# Paired spectrum and half-dimension form of the response eigenproblem

The excitation energies of time-dependent Hartree–Fock theory are roots of a matrix eigenproblem of dimension $2n$, where $n$ is the number of ways to pair an occupied orbital with an empty one. We derive this eigenproblem, show that its roots come in pairs, find a condition that makes them real, and reduce it to dimension $n$. A model of the process gas N₂ then supplies the numbers.

## 1. Premises and notation

1. The nuclei are fixed. The electronic Hamiltonian $H$ is independent of time and spin. It consists of a one-electron part and a pair repulsion, in a finite orthonormal orbital basis.
2. The state is a single Slater determinant at each instant and evolves by the time-dependent variational principle. This defines time-dependent Hartree–Fock theory.
3. The reference determinant $|0\rangle$ is a self-consistent-field (SCF) solution, so its energy $\mathcal E_0$ is stationary under changes of the orbitals. The orbitals diagonalise the Fock operator, with orbital energies $\varepsilon_p$.
4. Departures from $|0\rangle$ are small. The energy is kept to second order in them, which makes the equation of motion linear.

Sections 2 to 5 allow complex orbitals. Section 6 adds the premise of real orbitals, and Section 7 that of a closed shell.

The labels $i,j$ denote occupied spin orbitals, $a,b$ empty ones and $p,q,r,s$ either kind. A star means complex conjugation, $T$ as a superscript means transposition, and a dagger means both. The repulsion integrals are

$$
(pq|rs)=\iint \phi_p^*(1)\,\phi_q(1)\,\frac{e^2}{4\pi\varepsilon_0 r_{12}}\,\phi_r^*(2)\,\phi_s(2)\,d1\,d2 .
$$

The root $\omega$ is an energy, so the associated angular frequency is $\omega/\hbar$. A Hermitian matrix $G$ is called positive definite if $u^\dagger Gu>0$ for every nonzero vector $u$, which is equivalent to all its eigenvalues being positive.

## 2. The energy near the SCF state

Number the $n$ pairs $(a,i)$ by one index $m$. With creation and annihilation operators $c^\dagger$ and $c$, the operator $\tau_m^\dagger=c_a^\dagger c_i$ moves an electron from orbital $i$ to orbital $a$. A neighbouring determinant is obtained by a unitary rotation that mixes empty orbitals into occupied ones:

$$
|\Phi\rangle=e^{\kappa}|0\rangle,\qquad \kappa=\sum_m\left(z_m\tau_m^\dagger-z_m^*\tau_m\right).
$$

The complex amplitudes $z_m$ form a column $z$. Since $\tau_m|0\rangle=0$ and $\tau_m\tau_{m'}^\dagger|0\rangle=\delta_{mm'}|0\rangle$, expansion of the exponential to second order gives

$$
|\Phi\rangle=\left(1-\tfrac12z^\dagger z\right)|0\rangle+\sum_m z_m\tau_m^\dagger|0\rangle+\tfrac12\sum_{m,m'}z_mz_{m'}\tau_m^\dagger\tau_{m'}^\dagger|0\rangle . \tag{1}
$$

Insert this into $\mathcal E=\langle\Phi|H|\Phi\rangle$. The terms linear in $z$ vanish by premise 3. The quadratic terms are

$$
\mathcal E-\mathcal E_0=z^\dagger Az+\tfrac12\left(z^\dagger Bz^*+z^TB^*z\right), \tag{2}
$$

with

$$
A_{mm'}=\langle0|\tau_m(H-\mathcal E_0)\tau_{m'}^\dagger|0\rangle,\qquad B_{mm'}=\langle0|\tau_{m'}\tau_mH|0\rangle .
$$

The subtraction of $\mathcal E_0$ in $A$ comes from the first term of (1). The matrix $A$ couples two single excitations, and it is Hermitian because $H$ is. The matrix $B$ couples the reference to double excitations, and it is symmetric because the $\tau_m$ commute with one another:

$$
A^\dagger=A,\qquad B^T=B. \tag{3}
$$

The Slater–Condon rules for matrix elements between determinants give

$$
\begin{aligned}
A_{ai,bj}&=(\varepsilon_a-\varepsilon_i)\delta_{ab}\delta_{ij}+(ai|jb)-(ab|ji),\\
B_{ai,bj}&=(ai|bj)-(aj|bi).
\end{aligned} \tag{4}
$$

Equation (2) can be written as a single quadratic form,

$$
\mathcal E-\mathcal E_0=\frac12\begin{pmatrix}z\\ z^*\end{pmatrix}^{\!\dagger}E^{[2]}\begin{pmatrix}z\\ z^*\end{pmatrix},\qquad
E^{[2]}=\begin{pmatrix}A&B\\ B^*&A^*\end{pmatrix}. \tag{5}
$$

The matrix $E^{[2]}$ is the Hessian, the matrix of second derivatives of the energy. It is Hermitian by (3).

## 3. The response eigenproblem

The time-dependent variational principle makes the time integral of $L=i\hbar\langle\Phi|\dot\Phi\rangle-\mathcal E$ stationary. From (1), to second order,

$$
\langle\Phi|\dot\Phi\rangle=z^\dagger\dot z-\tfrac12\frac{d}{dt}\left(z^\dagger z\right)=\tfrac12\left(z^\dagger\dot z-\dot z^\dagger z\right).
$$

Treat $z$ and $z^*$ as independent variables. The Euler–Lagrange equation for $z^*$, with the energy (2), is

$$
i\hbar\,\dot z=Az+Bz^* . \tag{6}
$$

The matrix $B$ couples $z$ to its conjugate, so we try a solution that contains an exponential together with its conjugate:

$$
z(t)=X\,e^{-i\omega t/\hbar}+Y^*e^{+i\omega^*t/\hbar}. \tag{7}
$$

Here $X$ and $Y$ are constant columns of length $n$, and $\omega$ may be complex. Equation (6) is satisfied if the coefficients of each exponential match:

$$
AX+BY=\omega X,\qquad AY^*+BX^*=-\omega^*Y^* .
$$

Conjugating the second equation and stacking the two gives the response eigenproblem,

$$
E^{[2]}v=\omega S^{[2]}v,\qquad v=\begin{pmatrix}X\\ Y\end{pmatrix},\qquad S^{[2]}=\begin{pmatrix}\mathbf 1&0\\ 0&-\mathbf 1\end{pmatrix}. \tag{8}
$$

A real nonzero root describes an oscillation of constant amplitude. A root with positive imaginary part describes a displacement that grows as $e^{t\,\mathrm{Im}\,\omega/\hbar}$.

## 4. Pairs and norms

### The partner solution

Let $P$ be the matrix that swaps the upper and lower halves of a column:

$$
P=\begin{pmatrix}0&\mathbf 1\\ \mathbf 1&0\end{pmatrix},\qquad P^2=\mathbf 1 .
$$

Multiplying a block matrix by $P$ on both sides swaps its diagonal blocks and swaps its off-diagonal blocks. The forms in (5) and (8) therefore give

$$
P\,E^{[2]*}P=E^{[2]},\qquad P\,S^{[2]}P=-S^{[2]} .
$$

Now conjugate (8), multiply from the left by $P$, and insert $P^2$ in front of $v^*$ on both sides. The result is

$$
E^{[2]}\bar v=-\omega^*S^{[2]}\bar v,\qquad \bar v=Pv^*=\begin{pmatrix}Y^*\\ X^*\end{pmatrix}. \tag{9}
$$

**If $(X,Y)$ solves the eigenproblem at $\omega$, then $(Y^*,X^*)$ solves it at $-\omega^*$.** Substituting the partner into (7) exchanges the two terms and leaves $z(t)$ unchanged. A solution and its partner thus describe the same motion. For a purely imaginary root, $-\omega^*=\omega$, so the partner belongs to the same root.

### The norm

Define the norm of a solution as

$$
\mathcal N(v)=v^\dagger S^{[2]}v=X^\dagger X-Y^\dagger Y .
$$

This number is real, but it can be positive, negative or zero. Going to the partner exchanges its two terms, so

$$
\mathcal N(\bar v)=-\mathcal N(v). \tag{10}
$$

Take two solutions $v_k$ and $v_l$. Because $E^{[2]}$ is Hermitian, $v_k^\dagger E^{[2]}v_l$ can be evaluated by applying (8) to the right or to the left. Subtracting the two results gives

$$
(\omega_l-\omega_k^*)\;v_k^\dagger S^{[2]}v_l=0 . \tag{11}
$$

Solutions with different real roots are therefore orthogonal with respect to $S^{[2]}$. For $k=l$, equation (11) says that a root that is not real has zero norm.

Conversely, a solution with nonzero norm has a real root. Dividing it by $\sqrt{|\mathcal N|}$ and using (10) gives a pair with norms $+1$ and $-1$. Equation (11) leaves open whether a real root has nonzero norm and which partner has the positive one. The next section settles both points for a stable reference.

## 5. A stable reference has real roots

Call the reference **stable** if $E^{[2]}$ is positive definite. By (5), the energy then rises at second order in every direction, and the SCF state is a strict local minimum.

Multiply (8) from the left by $v^\dagger$:

$$
v^\dagger E^{[2]}v=\omega\,\mathcal N(v). \tag{12}
$$

For a stable reference the left side is real and positive. Hence $\mathcal N$ cannot vanish, and $\omega$ is the ratio of two nonzero real numbers. **Every root is then real and nonzero, and its norm has the sign of the root.**

To count the solutions, use the positive definite square root of $E^{[2]}$, written $R$. It has the same eigenvectors as $E^{[2]}$ and the square roots of its eigenvalues. Put $u=Rv$ and multiply (8) by $RS^{[2]}$. Since the square of $S^{[2]}$ is the unit matrix,

$$
R\,S^{[2]}R\,u=\omega u .
$$

This is an ordinary Hermitian eigenproblem, so it has $2n$ orthonormal eigenvectors. The corresponding $v=R^{-1}u$ form a basis. They are orthogonal with respect to $S^{[2]}$ even for degenerate roots, because $u_k^\dagger u_l=\omega_l\,v_k^\dagger S^{[2]}v_l$.

The pairing (9) maps positive roots one to one onto negative roots. There are thus $n$ solutions $v_k$ with $\omega_k>0$, scaled to norm $+1$, and $n$ partners $\bar v_k$ at $-\omega_k$ with norm $-1$.

These roots are the resonances of the driven system. Add a weak force $f_1e^{-i\omega t/\hbar}+f_2^*e^{i\omega t/\hbar}$ with real $\omega$ to the right side of (6). The steps of Section 3 then give $(E^{[2]}-\omega S^{[2]})v=-f$, where $f$ stacks $f_1$ and $f_2$. Away from the roots, the inverse matrix is

$$
\left(E^{[2]}-\omega S^{[2]}\right)^{-1}=\sum_{k=1}^{n}\left[\frac{v_kv_k^\dagger}{\omega_k-\omega}+\frac{\bar v_k\bar v_k^\dagger}{\omega_k+\omega}\right]. \tag{13}
$$

To verify this, apply the right side to $(E^{[2]}-\omega S^{[2]})v_l=(\omega_l-\omega)S^{[2]}v_l$. Orthogonality removes every term but one, which returns $v_l$. For $\bar v_l$ the factor is $-(\omega_l+\omega)$, and the norm $-1$ cancels its sign. The response has its poles at $\pm\omega_k$, and the positive $\omega_k$ are by definition the excitation energies of the theory.

## 6. Real orbitals: half the dimension

For real orbitals the integrals in (4) are real, so $A$ and $B$ are real symmetric matrices. Define

$$
M=A+B,\qquad K=A-B .
$$

Split the amplitudes into real and imaginary parts, $z=\xi+i\eta$. Equation (2) becomes

$$
\mathcal E-\mathcal E_0=\xi^TM\xi+\eta^TK\eta . \tag{14}
$$

Thus $M$ measures the stiffness against real orbital rotations and $K$ the stiffness against imaginary ones.

### Sum and difference

The two rows of (8) now read $AX+BY=\omega X$ and $BX+AY=-\omega Y$. Add and subtract them, with $Z_\pm=X\pm Y$:

$$
MZ_+=\omega Z_-,\qquad KZ_-=\omega Z_+ . \tag{15}
$$

Apart from a factor $1/\sqrt2$, the change to $Z_\pm$ is an orthogonal transformation. It turns $E^{[2]}$ into a block-diagonal matrix with blocks $M$ and $K$, and it turns $S^{[2]}$ into $P$. **Stability is therefore equivalent to $A+B$ and $A-B$ both being positive definite**, and by Section 5 all roots are then real.

Multiply the first equation of (15) by $K$ and use the second to eliminate $Z_-$:

$$
\boxed{(A-B)(A+B)(X+Y)=\omega^2\,(X+Y)} \tag{16}
$$

This eigenproblem has dimension $n$. For $\omega\ne0$, each of its solutions yields a solution of (15) through $Z_-=MZ_+/\omega$. Choosing the other sign of $\omega$ reverses $Z_-$ and so exchanges $X$ and $Y$.

No root is lost in the reduction. For invertible $K$, the block determinant formula gives

$$
\det\left(E^{[2]}-\omega S^{[2]}\right)=\det\begin{pmatrix}M&-\omega\mathbf 1\\ -\omega\mathbf 1&K\end{pmatrix}=\det\left(KM-\omega^2\mathbf 1\right),
$$

and by continuity the result holds for singular $K$ as well. The $n$ eigenvalues of $KM$ account for all $2n$ roots, with their multiplicities.

### Symmetric form and amplitudes

The transpose of $KM$ is $MK$, so the product is not symmetric unless the two factors commute. If $K$ is positive definite, substitute $Z_+\propto K^{1/2}F$ into (16) and multiply by $K^{-1/2}$:

$$
\Omega F=\omega^2F,\qquad \Omega=K^{1/2}MK^{1/2}. \tag{17}
$$

The matrix $\Omega$ is real and symmetric, so $\omega^2$ is real. By Sylvester's law of inertia, $\Omega$ has as many positive, zero and negative eigenvalues as $M$. With $K$ positive definite, each negative eigenvalue of $M$ therefore produces one pair of imaginary roots.

For $\omega>0$, take $F$ real with $F^TF=1$ and set

$$
X+Y=\omega^{-1/2}K^{1/2}F,\qquad X-Y=\omega^{1/2}K^{-1/2}F . \tag{18}
$$

Substitution shows that both equations (15) hold. The norm is $\mathcal N=(X+Y)^T(X-Y)=F^TF=1$, as required.

### Real roots do not imply stability

For $n=1$, $M$ and $K$ are numbers and $\omega^2=KM$. For a real nonzero root, (15) gives $\mathcal N=M|Z_+|^2/\omega$. Four cases follow.

| Signs | Energy (14) | Roots | Norm |
|---|---|---|---|
| $M>0$, $K>0$ | minimum | real pair | positive for $\omega>0$ |
| $MK<0$ | saddle | imaginary pair | zero |
| $M<0$, $K<0$ | maximum | real pair | negative for $\omega>0$ |
| $M>0$, $K=0$ | flat along $\eta$ | double root at zero | zero, since $X=-Y$ |

The third row shows that stability is sufficient for real roots but not necessary. The fourth shows a real root that cannot be scaled to norm $\pm1$.

## 7. Singlets of a closed shell

Let each occupied spatial orbital hold two electrons, and let $i,j,a,b$ now label real spatial orbitals. In a singlet displacement both spins rotate alike, each with amplitude $z_{ai}/\sqrt2$, which preserves $z^\dagger z$. The matrices (4) map such displacements onto displacements of the same kind, so Sections 3 to 6 apply within this subspace.

After spin integration, the first integral in each line of (4) connects a pair of either spin to pairs of both spins. The second connects pairs of equal spin. The first integral thus acquires a factor 2:

$$
\begin{aligned}
A_{ai,bj}&=(\varepsilon_a-\varepsilon_i)\delta_{ab}\delta_{ij}+2(ai|bj)-(ab|ij),\\
B_{ai,bj}&=2(ai|bj)-(aj|bi).
\end{aligned} \tag{19}
$$

Stability in this subspace means a minimum with respect to rotations that treat the two spins alike.

## 8. Illustration: valence singlets of a model N₂ molecule

### The model

Each atom carries three real, orthonormal $2p$ orbitals, labelled $\mu=x,y,\sigma$. The two $\sigma$ orbitals point toward each other along the bond. Six electrons occupy this space, and all other electrons are frozen.

The one-electron part has site energies $e_x=e_y=0$ and $e_\sigma$. Like orbitals on the two atoms are coupled by $-\beta_\mu$, with $\beta_x=\beta_y=\beta_\pi$. On one atom the repulsion integrals are taken as

$$
g_{\mu\nu\lambda\rho}=(U-2J)\,\delta_{\mu\nu}\delta_{\lambda\rho}+J\left(\delta_{\mu\lambda}\delta_{\nu\rho}+\delta_{\mu\rho}\delta_{\nu\lambda}\right).
$$

Here $U$ is the repulsion within one orbital and $J$ is the exchange integral. Orbital densities on different atoms repel with energy $V$, and all other integrals are zero.

The following parameters are assumed, and stand for a fixed bond length near equilibrium: $\beta_\pi$ = 5 eV, $\beta_\sigma$ = 8 eV, $e_\sigma$ = 3 eV, $U$ = 16 eV, $J$ = 1 eV and $V$ = 10 eV. All results below belong to this model.

### The matrices

Form the bonding and antibonding orbitals $\mu^\pm=(\mu_1\pm\mu_2)/\sqrt2$, where 1 and 2 label the atoms, and fill the three bonding ones. The six orbitals differ in their symmetry under inversion and under the reflections of $x$ and $y$. The Fock matrix is therefore diagonal, and premise 3 holds.

Expanding the orbitals in atomic ones gives

$$
\begin{aligned}
(\mu^\pm\nu^\pm|\lambda^+\rho^+)&=\tfrac12\left(g_{\mu\nu\lambda\rho}+V\delta_{\mu\nu}\delta_{\lambda\rho}\right),\\
(\mu^-\nu^+|\lambda^-\rho^+)&=\tfrac12\left(g_{\mu\nu\lambda\rho}-V\delta_{\mu\nu}\delta_{\lambda\rho}\right).
\end{aligned}
$$

The energy of orbital $p$ is its one-electron energy plus $\sum_j[2(pp|jj)-(pj|jp)]$. This gives $\varepsilon_\mu^\pm=e_\mu\mp\beta_\mu\mp V/2$, plus a constant common to all six orbitals.

There are $n=9$ excitations $\nu^+\to\mu^-$, written $(\mu\nu)$. Their orbital energy gaps are $d_{\mu\nu}+V$, where

$$
d_{\mu\nu}=\beta_\mu+\beta_\nu+e_\mu-e_\nu .
$$

Let $d$ be the diagonal matrix of these nine numbers. Between $(\mu\nu)$ and $(\lambda\rho)$, define two more matrices with elements $C=\delta_{\mu\rho}\delta_{\nu\lambda}$ and $D=\delta_{\mu\nu}\delta_{\lambda\rho}$. With $W=U-2J-V$ = 4.0 eV, the three integrals in (19) become the matrices

$$
\begin{aligned}
(ai|bj)&\to\tfrac12\left[WD+J(\mathbf 1+C)\right],\\
(ab|ij)&\to V\mathbf 1+\tfrac12\left[W\mathbf 1+J(C+D)\right],\\
(aj|bi)&\to\tfrac12\left[WC+J(\mathbf 1+D)\right].
\end{aligned}
$$

The sum and difference of $A$ and $B$ are then

$$
M=d+\tfrac12(3J-W)(\mathbf 1+C)+2(W-J/2)D,\qquad K=d-\tfrac12(W-J)(\mathbf 1-C).
$$

These matrices split into blocks. In the labels below, $\Sigma$, $\Pi$ and $\Delta$ denote zero, one and two units of angular momentum about the bond. The subscripts $g$ and $u$ mean even and odd under inversion, and $\pm$ is the sign under reflection in a plane containing the bond.

- **$^1\Sigma_u^-$**, from $(xy)-(yx)$, has $C=-1$ and $D=0$. Hence $M=2\beta_\pi$ and $K=2\beta_\pi-W+J$.
- **$^1\Delta_u$**, from $(xy)+(yx)$ or $(xx)-(yy)$, has $C=1$ and $D=0$. Hence $M=2\beta_\pi+3J-W$ and $K=2\beta_\pi$.
- **$^1\Sigma_u^+$** has the basis $[(xx)+(yy)]/\sqrt2$ and $(\sigma\sigma)$. Here $C=\mathbf 1$, $d=\mathrm{diag}(2\beta_\pi,2\beta_\sigma)$ and $D=\begin{pmatrix}2&\sqrt2\\ \sqrt2&1\end{pmatrix}$.
- **$^1\Pi_g$** has the basis $(x\sigma)$ and $(\sigma x)$, with an identical block for $y$. Here $D=0$, $d=\mathrm{diag}(\beta_\pi+\beta_\sigma-e_\sigma,\ \beta_\pi+\beta_\sigma+e_\sigma)$, and $C$ swaps the two basis vectors.

### The roots

The smallest eigenvalue of $M$ is 9.00 eV and that of $K$ is 7.00 eV. Both are positive, so the reference is stable against singlet rotations and all roots are real.

For the one-dimensional blocks, (16) gives $\omega^2=KM$. For the two-dimensional blocks it gives

$$
\omega^2=\tfrac12\,\mathrm{tr}(KM)\pm\sqrt{\tfrac14\left[\mathrm{tr}(KM)\right]^2-\det(KM)} .
$$

The table compares these values with a direct numerical solution of the full problem (8), of dimension $2n$.

| State | Degeneracy | $\omega$ from (16), eV | Positive root of (8), eV | Negative root of (8), eV |
|---|---|---|---|---|
| $^1\Sigma_u^-$ | 1 | 8.367 | 8.367 | -8.367 |
| $^1\Pi_g$, lower | 2 | 8.893 | 8.893 | -8.893 |
| $^1\Delta_u$ | 2 | 9.487 | 9.487 | -9.487 |
| $^1\Sigma_u^+$, lower | 1 | 12.317 | 12.317 | -12.317 |
| $^1\Pi_g$, upper | 2 | 14.997 | 14.997 | -14.997 |
| $^1\Sigma_u^+$, upper | 1 | 20.743 | 20.743 | -20.743 |

The $2n$ roots form nine pairs, and the half-dimension form reproduces all of them.

### The amplitudes

In the $^1\Pi_g$ block the product

$$
KM=\begin{pmatrix}80.0&19.0\\ 7.0&224.0\end{pmatrix}\ \mathrm{eV}^2
$$

is not symmetric, so we obtain the amplitudes from the symmetric form (17) and from (18). For the lower root they are $X$ = (0.9974, -0.0909) and $Y$ = (-0.0342, 0.0444).

Their squared lengths are $X^TX$ = 1.0031 and $Y^TY$ = 0.0031, so the norm is $+1$. Exchanging $X$ and $Y$ gives the solution at the negative root, with norm $-1$.

### Loss of singlet stability

The $^1\Sigma_u^-$ root obeys $\omega^2=2\beta_\pi(2\beta_\pi-W+J)$. If $\beta_\pi$ is lowered with the other parameters fixed, the two partners approach each other. They meet at zero when $\beta_\pi=(W-J)/2$ = 1.50 eV, where $K$ vanishes in this block.

At an assumed weaker coupling $\beta_\pi$ = 1 eV, the block has $M$ = 2.00 eV and $K$ = -1.00 eV. The roots are then $\omega=\pm i\gamma$ with $\gamma$ = 1.41 eV, and their norms vanish by (11). By (14) the energy falls along the imaginary rotation of this symmetry, so the real SCF state has become a saddle point within the singlet subspace, and a determinant with complex orbitals lies below it.

The coupling $\beta_\pi$ is varied in the figure, which shows the real and imaginary parts of the two $^1\Sigma_u^-$ roots at fixed $W$ = 4.0 eV and $J$ = 1 eV. As $\beta_\pi$ falls from 5 eV, the real roots move inward from ±8.367 eV and meet at zero at $\beta_\pi$ = 1.50 eV. Below this value $K$ is negative, and they separate along the imaginary axis as $\pm i\gamma$, the root with positive imaginary part describing a growing displacement.

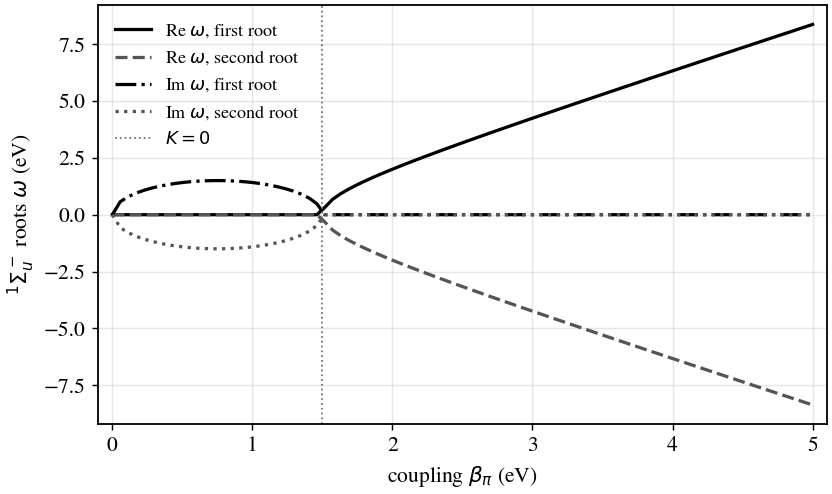

